Electron polaron in a model memory oxide: limits and scaling of the Koopmans-tuned level

1. Premises and conventions

I treat a model oxide, so every number below belongs to the model and to no particular compound. The polaron charge is q in units of e, from q = 0 (empty level) to q = −1 (one trapped electron), and n = −q. Energies refer to an isolated polaron and a common electrostatic reference. At fixed geometry Janak's theorem gives ε_p = dE/dn = −dE/dq.

Let ξ be the tuning parameter. If the level is bilinear,
ε_p = a + bq + cξ + Kqξ, with K ≠ 0,
then collecting terms gives
ε_p = ε_k + K(ξ − ξ_k)(q − q_k),
ξ_k = −b/K, q_k = −c/K, ε_k = a − bc/K.
The curvature d²E/dq² = −K(ξ − ξ_k) is linear in ξ and vanishes at ξ_k.

In γ-DFT the added potential is V = qγ ∂V_xc/∂q. It vanishes at q = 0 for every γ. Hence c = 0 and q_k = 0, and the empty level, the neutral energies and the neutral band edge ε_c do not depend on γ.

2. The common formation energy

Let Q be the lattice distortion, with neutral elastic energy ½CQ². I define
E_f(γ) = E(q = −1, Q) − E(q = 0, 0) − ε_c,
so that negative means bound. Integrating the level over n from 0 to 1 gives
E_f(γ) = E* + ½K(γ_k − γ),
E* = ½CQ² + ε_p(0) − ε_c.
E* is the value at γ_k, and at a given geometry the empty level delivers it from a calculation at any γ.

For the lattice I take ε_p(0) = ε_c + t − gQ, where t is the cost of confining the electron. Minimising E* gives
Q_k = g/C, D = ½CQ_k² = g²/(2C), E* = t − D,
and the empty level lies G = ε_c − ε_k = 2D − t below the band edge.

With assumed g = 4 eV/Å, C = 10 eV/Å² and t = 0.3 eV, I get D = 0.800 eV, G = 1.30 eV and E* = −0.500 eV.

Coupling regimes: for small g, E* tends to t, with leading correction −g²/(2C). For large g it tends to −D, with relative correction −t/D. The sign changes at g = √(2Ct) = 2.45 eV/Å.

3. Dimensional analysis of γ_k

I freeze the polaron orbital and give it the density exp(−r²/σ²)/(π^(3/2)σ³). Its bare self-repulsion is
J = √(2/π) e²/(4πε₀σ).
I let the host screen this to J/ε∞, and write X for the rate at which the expectation value of V_xc falls with n. Then
dε_p/dn = J/ε∞ − X − γX,
so K = X and γ_k = J/(ε∞X) − 1.

If σ is the sole length in the problem, X also scales as 1/σ. The ratio x = X/J is then a pure number, and
γ_k = 1/(xε∞) − 1
does not depend on σ.

Regimes of xε∞:
• small: γ_k ≈ 1/(xε∞), with correction −1;
• near 1: γ_k ≈ 1 − xε∞, with correction (1 − xε∞)²;
• large: γ_k ≈ −1, with correction 1/(xε∞).
The crossover xε∞ = 1 is where the functional with γ = 0 has no curvature.

For assumed σ = 0.8 Å, ε∞ = 5 and X = 1.0 eV, I find J = 14.4 eV, x = 0.0696 and γ_k = 1.87. The curvature would vanish at γ = 0 for ε∞ = 14.4.

4. Small and large γ

Define γ₀ = γ_k + 2E*/K. The formation energy becomes
E_f(γ) = ½K(γ₀ − γ).
For small γ it is ½Kγ₀, with correction −½Kγ. For large γ it is −½Kγ, with relative correction −γ₀/γ. It changes sign at γ₀.

A second crossover comes from the filled level, which lies at ε_k + K(γ_k − γ). It meets the band edge at
γ_b = γ_k − G/K.
The separation is γ₀ − γ_b = t/K. Between the two values the filled level is in the gap, yet the polaron lies higher in energy than a free electron in the undistorted lattice.

Below γ_b I let the electron divide itself between level and band edge at fixed Q_k. The energy relative to the band edge is −Gn + ½K(γ_k − γ)n², and its minimum is at
n_b = G/[K(γ_k − γ)] < 1.
The level then fills partially.

Numbers for the model, at Q_k:
• γ_b = 0.572 and γ₀ = 0.872;
• γ = 0: E_f = 0.436 eV for a filled level, but filling stops at n_b = 0.694;
• γ = 1.0: E_f = −0.0638 eV;
• γ = γ_k: E_f = E* = −0.500 eV.
The spread comes from the curvature term, and the reading from ε_p(0) is E* in each row.

Does a filled level in the gap mean that the polaron is bound? The plot shows the formation energy E_f of the fully occupied polaron and the position of its filled level relative to the band edge, both against γ at fixed Q_k, with K = 1.0 eV, G = 1.30 eV and E* = −0.500 eV. Between γ_b and γ₀ the level is already below the band edge while E_f is still positive, and only at γ_k does E_f equal the constant reading E* from the empty level.

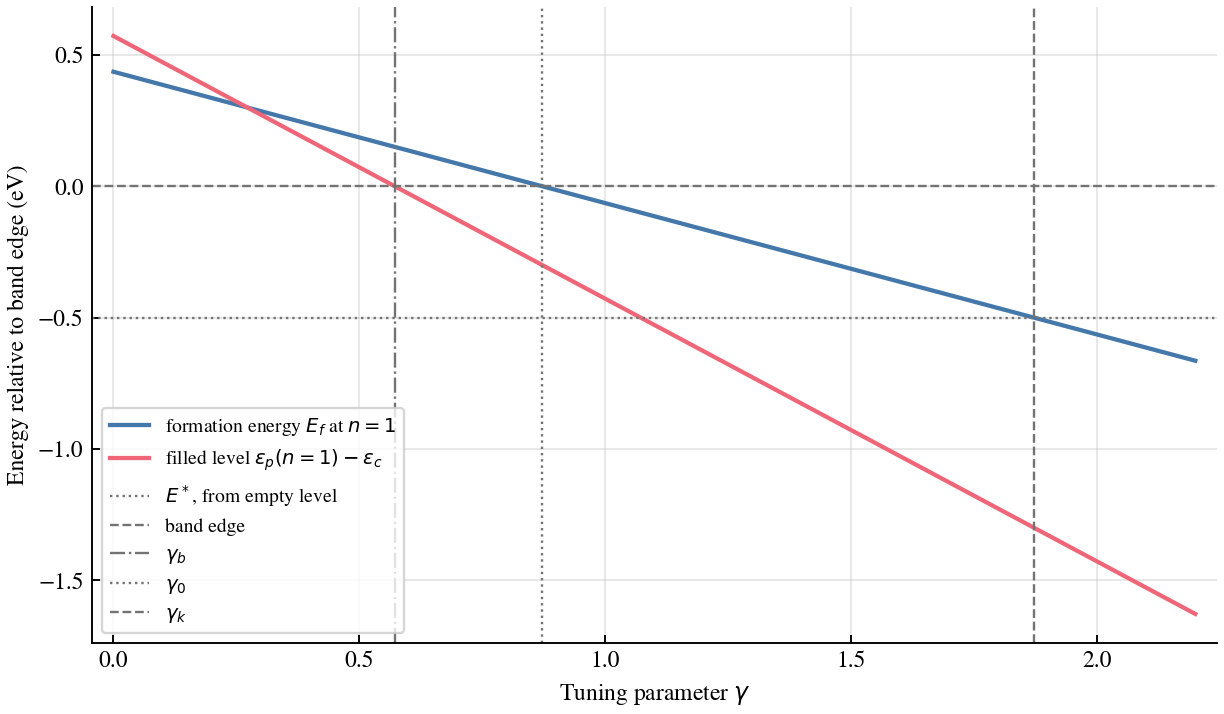

5. Polaron size

I hold g, C, t, x and ε∞ fixed and vary σ. The curvature at γ = 0 is J(1/ε∞ − x), which scales as 1/σ. A small polaron therefore suffers the larger error, and n_b grows in proportion to σ until it reaches 1. At γ = 0 the level fills completely from σ = 1.15 Å upward, and E_f turns negative above σ = 1.50 Å.

6. Geometry relaxed at the wrong γ

Suppose K varies with distortion as K = X + K₁(Q − Q_k), with γ_k unchanged, as the scaling in section 3 permits. For n = 1 I minimise
E* + ½C(Q − Q_k)² + ½K(γ_k − γ),
with E* taken at Q_k. The result is
Q − Q_k = −K₁(γ_k − γ)/(2C).
Reading the common formation energy at this geometry overestimates it by
½C(Q − Q_k)² = K₁²(γ_k − γ)²/(8C).
The error is of second order in γ_k − γ, while the raw E_f has a first-order error.

With assumed K₁ = 0.5 eV/Å and γ = 1.0, the shift is −0.0218 Å and the error is 2.38 meV. The raw curvature term is 436 meV.

7. Hybrids: q_k away from zero

Let ξ be the Fock fraction α, and treat X as pure exchange. In the same frozen-orbital model
dε_p/dn = J/ε∞ − αJ − (1 − α)X,
so K = J − X and
α_k = (1/ε∞ − x)/(1 − x).
For small x this is 1/ε∞, with leading correction −x(1 − 1/ε∞). Here 1/ε∞ = 0.200, the first-order value is 0.144 and α_k = 0.140. It vanishes at xε∞ = 1, the same crossover as for γ_k.

The empty level can now move with α, so q_k need not be zero. With δ = α − α_k,
ε_p(0) − ε_k = −Kδq_k,
E(−1) − E(0) − ε_k = −½Kδ(1 + 2q_k).
Three values of q_k are special: 0 pins the empty level, −1/2 pins the energy difference, and −1 pins the filled level. The two errors have equal size at q_k = −1/4. Above it the empty level is the better estimate of ε_k, and below it the energy difference is.

For an assumed q_k = −0.3 and α = 0.25, the errors are 0.440 eV for the empty level and −0.294 eV for the energy difference. At a general α I must therefore read the level at q = q_k. A formation energy also needs the band edge and the elastic energy at α_k, since both may depend on α. In γ-DFT these steps drop out because V vanishes at q = 0.